Ionising radiation creates electron–hole pairs in the oxide over the base of a bipolar transistor. Pairs that recombine there deliver no hole to the silicon interface, while pairs that separate and leave can deliver one. Let $G$ be the number of free pairs generated per volume and time, $\tau$ the escape time of a carrier, and $k$ the recombination coefficient. The steady fraction of pairs that escape is

$$f=\frac{2}{1+\sqrt{1+4kG\tau^2}} .$$

It tends to 1 at low dose rate and falls as $G^{-1/2}$ at high dose rate. The comments below take the result phrase by phrase.

**Premises.**

1. The electron density $n$ and the hole density $p$ are uniform in the oxide.
2. Each carrier escapes with probability $1/\tau$ per unit time, the same for both kinds.
3. Free electrons and holes recombine at the rate $knp$ per volume.
4. $G$, $k$ and $\tau$ are constant during an exposure, and the oxide holds no free carriers at its start.

**On "equal densities".** The two balances are

$$\frac{dn}{dt}=G-\frac n\tau-knp,\qquad \frac{dp}{dt}=G-\frac p\tau-knp .$$

Generation and recombination act on both carriers alike, so they cancel in the difference:

$$\frac{d(n-p)}{dt}=-\frac{n-p}{\tau}.$$

The difference starts at zero and therefore stays zero. Equality of the densities follows from the equal escape times and the empty start. One equation remains:

$$\frac{dn}{dt}=G-\frac n\tau-kn^2 .\tag{1}$$

**On "the steady escaping fraction".** Holes leave at the rate $n/\tau$ per volume, and electrons leave at the same rate. The escaping fraction is thus $f=n_s/(G\tau)$, where $n_s$ is the steady density. Put $n_s=fG\tau$ into (1) with $dn/dt=0$ and divide by $G$:

$$1=f+g f^2,\qquad g=kG\tau^2 .\tag{2}$$

The first term on the right is the share that escapes, the second the share that recombines. With $k$ in cm³/s, $G$ in cm⁻³ s⁻¹ and $\tau$ in s, the number $g$ has no dimension.

**On the choice of root.** The roots of $gf^2+f-1=0$ have the product $-1/g$, which is negative, so exactly one root is positive. A density cannot be negative, hence

$$f=\frac{-1+\sqrt{1+4g}}{2g}.$$

Multiply numerator and denominator by $1+\sqrt{1+4g}$. The numerator becomes $(1+4g)-1=4g$, and

$$f=\frac{4g}{2g\,(1+\sqrt{1+4g})}=\frac{2}{1+\sqrt{1+4g}} ,$$

which is the stated result. This form can be evaluated at $g=0$, where the previous one reads $0/0$.

**On "tends to 1 at low dose rate".** Equation (2) gives the limit with a bound. Since $0<f<1$ for $g>0$, the recombined share obeys $1-f=gf^2<g$. Therefore

$$1-g<f<1 ,$$

and $f\to1$ as $g\to0$.

**On "falls as $G^{-1/2}$".** Write (2) as

$$f\sqrt g=\sqrt{1-f}.\tag{3}$$

The right side is below 1, so $f<g^{-1/2}$. Hence $f\to0$ as $g\to\infty$, and the right side of (3) then tends to 1. To leading order at large $g$,

$$f\simeq\frac{1}{\sqrt g}=\frac{1}{\tau\sqrt{kG}} .$$

The fraction falls, but the escape rate $fG$ grows, in this limit as $\sqrt{G/k}/\tau$. A higher dose rate frees more holes per hour and fewer holes per unit dose.

**On what lies between the limits.** Differentiate (2) with respect to $g$:

$$0=f'+f^2+2gff' \quad\Rightarrow\quad f'=-\frac{f^2}{1+2gf}.$$

At fixed $k$ and $\tau$, $g$ is proportional to $G$. With $gf=(1-f)/f$ from (2), the slope on a double logarithmic plot is

$$\frac{d\ln f}{d\ln G}=\frac{g f'}{f}=-\frac{gf}{1+2gf}=-\frac{1-f}{2-f}.$$

It runs from $0$ in the limit $f\to1$ to $-1/2$ in the limit $f\to0$. Half of the pairs escape when $1=\tfrac12+\tfrac g4$, that is at $g=2$, where the slope is $-1/3$.

**On unequal escape times.** Let electrons escape in the time $\tau_e$ and holes in $\tau_h$, both fixed. In a steady state both escape rates equal $G-knp$, so they share one value $\phi$, with $n=\tau_e\phi$ and $p=\tau_h\phi$. The balance becomes

$$G=\phi+k\tau_e\tau_h\phi^2 .$$

With $\phi=fG$ this is (2) again, now with $g=kG\tau_e\tau_h$. The densities differ, yet the formula keeps its form, with $\tau^2$ replaced by $\tau_e\tau_h$.

**On "steady" in an exposure of finite length.** Return to equal escape times and let $u=n_s-n$ be the distance from the steady density. Subtract (1) from its steady form:

$$\frac{du}{dt}=-\left[\frac1\tau+k(n_s+n)\right]u .$$

The density cannot become negative, because $dn/dt=G>0$ at $n=0$. The bracket is therefore at least $1/\tau$, and from $u(0)=n_s$ follows

$$0<u\le n_s e^{-t/\tau}.$$

So the steady state is approached from below. In an exposure of length $T$ the number of holes escaped per volume is

$$\frac1\tau\int_0^T n\,dt=\frac{n_sT}{\tau}-\frac1\tau\int_0^T u\,dt .$$

The last integral lies between $0$ and $n_s\tau$, so the shortfall against $n_sT/\tau=fGT$ is at most $n_s=fG\tau$. When the radiation stops, fewer than $n_s$ holes per volume remain, and at most all of them escape later. The final number $N$ of escaped holes per volume thus satisfies

$$fGT\left(1-\frac\tau T\right)\le N\le fGT\left(1+\frac\tau T\right).\tag{4}$$

The steady formula gives $N$ for the whole exposure with a deviation of at most the fraction $\tau/T$ of $fGT$.

**On a beam that pauses.** Let $G$ vary in time and let a bar denote the mean over $0\le t\le T$. The mean of (1) is

$$\bar G=\frac{\bar n}{\tau}+k\,\overline{n^2}+\frac{n(T)}{T}\ \ge\ \frac{\bar n}{\tau}+k\,\bar n^2 ,$$

because $n(T)\ge0$ and a mean square is never below the squared mean. The right side increases with $\bar n$, so $\bar n$ cannot exceed the steady density that belongs to $\bar G$. For any schedule, the holes escaped by time $T$ number at most $f(\bar G)\,\bar G\,T$ per volume.

**On "dose rate" in place of $G$.** A dose rate $\dot D$ deposits the energy $\rho\dot D$ per volume and time in an oxide of mass density $\rho$. Let one pair cost the mean energy $W$, and let a share $Y$ of the pairs survive the initial recombination of each electron with its own partner. Then

$$G=\frac{Y\rho\dot D}{W}.$$

With $Y$ independent of dose rate, $G$ is proportional to $\dot D$, and both limits carry over to the dose rate.

**On "enhanced sensitivity".** Compare two exposures to the same dose $D$, a slow one (L) and a fast one (H), at equal $k$, $\tau$ and $Y$. The product $GT=Y\rho D/W$ is the same in both, so by (4) the escaped holes are in the ratio

$$E=\frac{f_L}{f_H}$$

up to the corrections bounded by $\tau/T$. Since $f$ falls with $G$, $E>1$. Two ceilings follow. From $f_L<1$ comes $E<1/f_H$. By (3), $f\sqrt G$ grows with $G$, which gives $E<\sqrt{G_H/G_L}$.

To pass from holes to a transistor, one more premise is needed: the rise $\Delta I_B$ of the base current is proportional to the number of escaped holes, with the same coefficient in both exposures. Then $\Delta I_B$ scales by $E$ too.

**Illustration: a monitoring amplifier at an accelerator.** The amplifier has a bipolar input transistor and receives 500 Gy (1 Gy = 1 J/kg) at a constant rate over 180 days. A sample of the same type receives this dose in a test of 1000 s. After the remaining free carriers have left the oxide, its base current has risen by 20 nA at the operating point.

The base oxide is a model with these assumed parameters: $\rho=$ 2 g/cm³, $W=$ 20 eV, $Y=$ 0.5, $k=$ 10⁻¹³ cm³/s and $\tau=$ 1 s. They give:

| Quantity | Months at the accelerator | Test |
|---|---|---|
| $\dot D$ in Gy/s | 3.22 × 10⁻⁵ | 0.500 |
| $G$ in cm⁻³ s⁻¹ | 1.00 × 10¹⁰ | 1.56 × 10¹⁴ |
| $g=kG\tau^2$ | 0.00100 | 15.6 |
| $f$ | 0.999 | 0.223 |
| $\tau/T$ | 6.43 × 10⁻⁸ | 0.00100 |

The enhancement is $E=$ 4.477. It lies below both ceilings, $1/f_H=$ 4.482 and $\sqrt{G_H/G_L}=$ 124.7. The test reading therefore projects to a base-current rise of

$\Delta I_B=E\,\times$ 20 nA $=$ 89.54 nA

after the months of exposure. Applying (4) to both exposures confines the model's value to the interval from 89.45 nA to 89.63 nA. If the beam pauses while the total dose and the 180 days stay the same, the rise at the end of that period is still at most the upper end of this interval, by the bound for varying $G$.

The half-way point $g=2$ corresponds in this model to the dose rate

$\dot D_{1/2}=2W/(Y\rho k\tau^2)=$ 0.0641 Gy/s.

The test runs above this rate and the accelerator exposure below it. In this model, the test reading taken without the factor $E$ understates the drift of the amplifier.

The escaping fraction is still on its plateau near 1 at the accelerator's dose rate, while at that of the test it has bent down towards the limit $1/\sqrt g$. Plotted is $f$ against $\dot D$ for the model oxide, with $\rho=$ 2 g/cm³, $W=$ 20 eV, $Y=$ 0.5, $k=$ 10⁻¹³ cm³/s and $\tau=$ 1 s held fixed, together with the smaller of the two limiting forms $1$ and $1/\sqrt g$. The full result lies below both forms and departs from them most visibly around the corner where they meet.

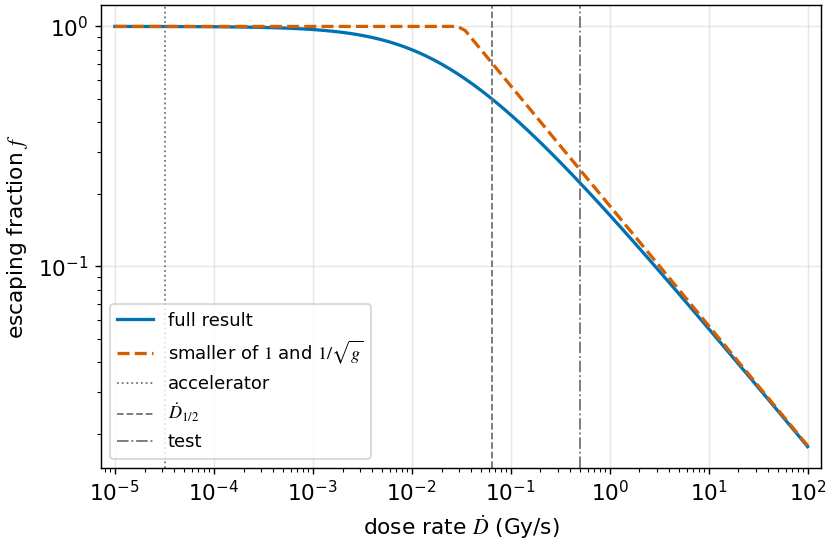

